\section*{Which compositions can a moving solid--liquid interface produce?}

When a doped semiconductor layer is melted by a laser pulse and resolidifies, the solid can form at a composition that differs from the equilibrium solidus. Thermodynamics does not fix that composition, but it bounds it. The set of pairs (liquid composition, solid composition) that the bound permits at a given temperature is the Baker--Cahn domain. This tutorial derives it for a dilute alloy and applies it to a solid whose dopant content lies beyond a retrograde solidus.

\subsection*{Premises and conventions}

The host is A and the dopant is B. Compositions $x$ are mole fractions of B, and energies are per mole of atoms. The premises are:
\begin{enumerate}
\item The interface is planar and has a fixed temperature $T$ and pressure. No elastic, electrical or other non-expansion work is done.
\item The liquid touching the interface has composition $x_L$, and the solid being formed has composition $x_S$.
\item The interface step is not driven by any other process, so it must satisfy the second law by itself. Diffusion inside the liquid or the solid is a separate process.
\item Both phases are dilute: B obeys Henry's law and A obeys Raoult's law.
\end{enumerate}
The change of a chemical potential on solidification is written
\begin{equation}
\Delta\mu_i=\mu_i^{S}(x_S)-\mu_i^{L}(x_L),\qquad i=\mathrm{A,B}.
\label{eq:dmu}
\end{equation}
A positive $\Delta\mu_i$ means that component $i$ goes to a higher chemical potential when it enters the solid.

\subsection*{Step 1: the condition for solidification}

Let $dn$ moles of solid form, with $dn$ so small that the compositions at the interface do not change. The solid gains $x_S\,dn$ moles of B and $(1-x_S)\,dn$ moles of A. By conservation of atoms, the liquid loses the same amounts. The Gibbs energy therefore changes by
\begin{equation}
dG=\left[x_S\,\Delta\mu_B+(1-x_S)\,\Delta\mu_A\right]dn .
\end{equation}
At fixed temperature and pressure, without non-expansion work, a process can proceed by itself if it does not raise $G$. Hence
\begin{equation}
\Delta G\equiv x_S\,\Delta\mu_B+(1-x_S)\,\Delta\mu_A\le 0 .
\label{eq:criterion}
\end{equation}
The weights are those of the solid, because $x_S$ sets the proportions in which atoms cross the interface. The driving force for solidification is $-\Delta G$. Condition \eqref{eq:criterion} restricts a weighted sum, so one of the two potentials may rise if the other falls enough.

The condition has a geometric form. With $G^L(x)$ the molar Gibbs energy of the liquid and a prime for its derivative,
\begin{equation}
\mu_A^L=G^L-x_L\,G^{L\prime},\qquad
\mu_B^L=G^L+(1-x_L)\,G^{L\prime},
\end{equation}
all evaluated at $x_L$. Since $G^S(x_S)=x_S\mu_B^S+(1-x_S)\mu_A^S$, insertion into \eqref{eq:criterion} gives
\begin{equation}
\Delta G=G^S(x_S)-\left[G^L(x_L)+(x_S-x_L)\,G^{L\prime}(x_L)\right]\le 0 .
\label{eq:tangent}
\end{equation}
The bracket is the tangent to the liquid curve at $x_L$, read at $x_S$. A solid can form if its Gibbs energy does not lie above that tangent. For $x_S=x_L=x$ the condition becomes $G^S(x)\le G^L(x)$. Equality defines the $T_0$ composition at this temperature, which is called $x_0$ below.

\subsection*{Step 2: the dilute alloy}

For each phase $\varphi=S,L$, premise 4 reads
\begin{equation}
\mu_B^\varphi=\mu_B^{\varphi,\circ}+RT\ln x_\varphi,\qquad
\mu_A^\varphi=\mu_A^{\varphi,\circ}+RT\ln(1-x_\varphi).
\label{eq:dilute}
\end{equation}
The constant $\mu_B^{\varphi,\circ}$ contains the Henry coefficient. The two laws are consistent with the Gibbs--Duhem equation, because $x\,d\ln x+(1-x)\,d\ln(1-x)=0$.

Let $x_{L,e}$ and $x_{S,e}$ be the liquidus and solidus compositions at $T$, and define
\begin{equation}
k=\frac{x_S}{x_L},\qquad k_e=\frac{x_{S,e}}{x_{L,e}},\qquad 0<k_e<1 .
\end{equation}
At equilibrium both potential differences vanish. Subtracting these two equilibrium equations from \eqref{eq:dmu} removes the constants:
\begin{align}
\frac{\Delta\mu_B}{RT}&=\ln\frac{x_S}{x_L}-\ln\frac{x_{S,e}}{x_{L,e}}=\ln\frac{k}{k_e},
\label{eq:muB}\\
\frac{\Delta\mu_A}{RT}&=\ln\frac{1-x_S}{1-x_L}-\ln\frac{1-x_{S,e}}{1-x_{L,e}} .
\label{eq:muA}
\end{align}

Now expand to first order in the compositions, with $k$ and $k_e$ held fixed. Using $\ln(1-x)=-x+O(x^2)$ in \eqref{eq:muA},
\begin{equation}
\frac{\Delta\mu_A}{RT}=x_L-x_S-(x_{L,e}-x_{S,e})
=x_L(1-k)-x_{L,e}(1-k_e).
\label{eq:muAlin}
\end{equation}
This is already of first order, so the factor $1-x_S$ in \eqref{eq:criterion} becomes 1. The term $x_S\Delta\mu_B=k x_L RT\ln(k/k_e)$ is also of first order and must be kept. The sum is
\begin{equation}
\frac{\Delta G}{RT}=x_L\left[1-k+k\ln\frac{k}{k_e}\right]-x_{L,e}(1-k_e),
\label{eq:dG}
\end{equation}
and \eqref{eq:criterion} becomes the Baker--Cahn condition for a dilute alloy:
\begin{equation}
x_L\left[1-k+k\ln\frac{k}{k_e}\right]\le x_{L,e}(1-k_e).
\label{eq:domain}
\end{equation}

\subsection*{Step 3: the limits of the domain}

Abbreviate the right-hand side and the bracket as
\begin{equation}
g=x_{L,e}(1-k_e),\qquad D(k)=1-k+k\ln\frac{k}{k_e}.
\end{equation}

\paragraph{Largest liquid composition.} The derivative is $D'(k)=\ln(k/k_e)$, which is negative for $k<k_e$ and positive for $k>k_e$. The minimum of $D$ is therefore $D(k_e)=1-k_e>0$. Since $D$ is positive, \eqref{eq:domain} can be divided by it:
\begin{equation}
x_L\le\frac{g}{D(k)}\le\frac{g}{1-k_e}=x_{L,e}.
\label{eq:liqmax}
\end{equation}
The liquid at the interface cannot be richer in B than the liquidus.

\paragraph{Largest solid composition.} Put $x_L=x_S/k$ in \eqref{eq:domain}:
\begin{equation}
x_S\,H(k)\le g,\qquad H(k)=\frac{D(k)}{k}=\frac1k-1+\ln\frac{k}{k_e}.
\label{eq:H}
\end{equation}
Here
\begin{equation}
H'(k)=-\frac1{k^2}+\frac1k=\frac{k-1}{k^2},
\end{equation}
so $H$ falls for $k<1$, rises for $k>1$ and has its minimum $H(1)=\ln(1/k_e)>0$ at $k=1$. Consequently
\begin{equation}
x_S\le x_0=\frac{x_{L,e}(1-k_e)}{\ln(1/k_e)} .
\label{eq:T0}
\end{equation}
The bound is reached at $k=1$ with $\Delta G=0$. By Step 1, this is the $T_0$ composition.

The bound lies above the solidus. Because $k_e<1$, $H(1)<H(k_e)=(1-k_e)/k_e$, and therefore $x_0=g/H(1)>g/H(k_e)=k_e x_{L,e}=x_{S,e}$. Solids with $x_{S,e}<x_S\le x_0$ are supersaturated with B, yet they can form directly from the liquid.

\subsection*{Step 4: solute trapping and the retrograde solidus}

Solute trapping means that B enters the solid with a rise of its chemical potential, $\Delta\mu_B>0$. By \eqref{eq:muB}, this is equivalent to $k>k_e$.

The solid composition can prove trapping even when $x_L$ is unknown. Suppose that B were not trapped, so that $k\le k_e$. With \eqref{eq:liqmax},
\begin{equation}
x_S=k\,x_L\le k_e\,x_{L,e}=x_{S,e}.
\end{equation}
A solid formed with $x_S>x_{S,e}(T)$ therefore has $\Delta\mu_B>0$.

A retrograde solidus has a maximum $x_{\mathrm{ret}}$ at a temperature below the melting point of the host. Since $x_{S,e}(T)\le x_{\mathrm{ret}}$ at every temperature on the solidus, a solid formed with $x_S>x_{\mathrm{ret}}$ has trapped its solute at whichever of these temperatures it grew, provided that the premises hold there. Condition \eqref{eq:criterion} then requires
\begin{equation}
\Delta\mu_A\le-\frac{x_S}{1-x_S}\,\Delta\mu_B<0 ,
\end{equation}
so the host supplies the free energy that the dopant consumes.

For a prescribed $x_S$ with $x_{S,e}<x_S<x_0$, the allowed partition ratios follow from $H(k)\le g/x_S$. The function $H$ tends to $+\infty$ for $k\to0$ and for $k\to\infty$, and its minimum $H(1)=g/x_0$ is below $g/x_S$. The equation
\begin{equation}
\frac1k-1+\ln\frac{k}{k_e}=\frac{g}{x_S}
\label{eq:roots}
\end{equation}
thus has two roots $k_1<1<k_2$, and the allowed range is $k_1\le k\le k_2$. Moreover $H(k_e)=g/x_{S,e}>g/x_S$, which places $k_e$ below $k_1$. The whole range lies in the trapping region.

\subsection*{Numerical illustration: a laser-melted model semiconductor}

Consider a model doped semiconductor that resolidifies with its interface at 1670~K. At this temperature the assumed equilibrium partition ratio is $k_e=$ 0.02 and the assumed liquidus composition is 4~at.\%. The assumed maximum of the retrograde solidus is 0.3~at.\%. The solid formed contains 0.8~at.\% of dopant. Is this composition allowed, and from which liquids?

The solidus composition is $k_e x_{L,e}=$ 0.0800~at.\%, and \eqref{eq:T0} gives $x_0=$ 1.00~at.\%. The solid lies above the retrograde maximum and below $x_0$. It is therefore allowed, and its solute is trapped.

The roots of \eqref{eq:roots} are $k_1=$ 0.320 and $k_2=$ 6.22. The liquid at the interface must then contain between 0.129 and 2.50~at.\% of dopant.

The solid composition $x_S$ is plotted against the liquid composition $x_L$, with $k_e=$ 0.02 and $x_{L,e}=$ 4~at.\% held fixed; over the range shown, the solids on or below the curve $\Delta G=0$ are allowed. This limit peaks at $x_0=$ 1.00~at.\%, and it lies above the line of the solid formed only between the two liquid compositions just found. That line also lies well above $k=k_e$, so every liquid that can form this solid does so with trapping.

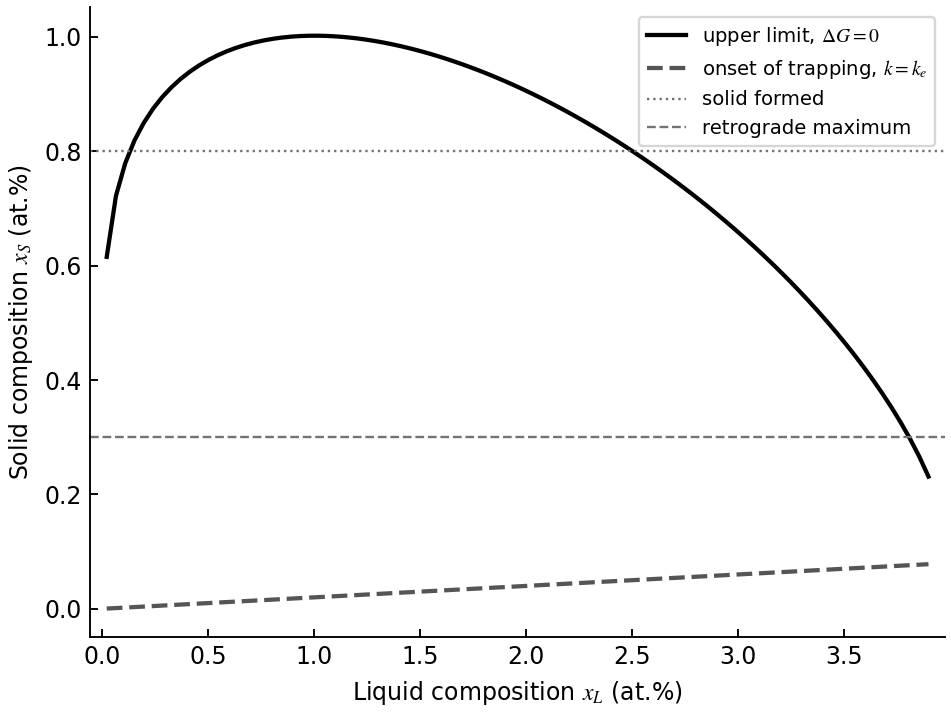

Take a liquid with 1.6~at.\%, which lies in this range. Then $k=$ 0.500, and \eqref{eq:muB}, \eqref{eq:muAlin} and \eqref{eq:dG} give the following balance:
\begin{center}
\begin{tabular}{lr}
Quantity & Value (J/mol)\\
\hline
$\Delta\mu_B$ & 4.47 × 10⁴\\
$x_S\,\Delta\mu_B$ & 358\\
$\Delta\mu_A$ & −433\\
$\Delta G$ (first order) & −75.7
\end{tabular}
\end{center}
The chemical potential of the dopant rises, but its contribution per mole of solid is smaller than the amount released by the host. The unexpanded expressions \eqref{eq:muB} and \eqref{eq:muA}, inserted in \eqref{eq:criterion}, give −82.2~J/mol. The sign is the same, so this model interface can form the supersaturated solid.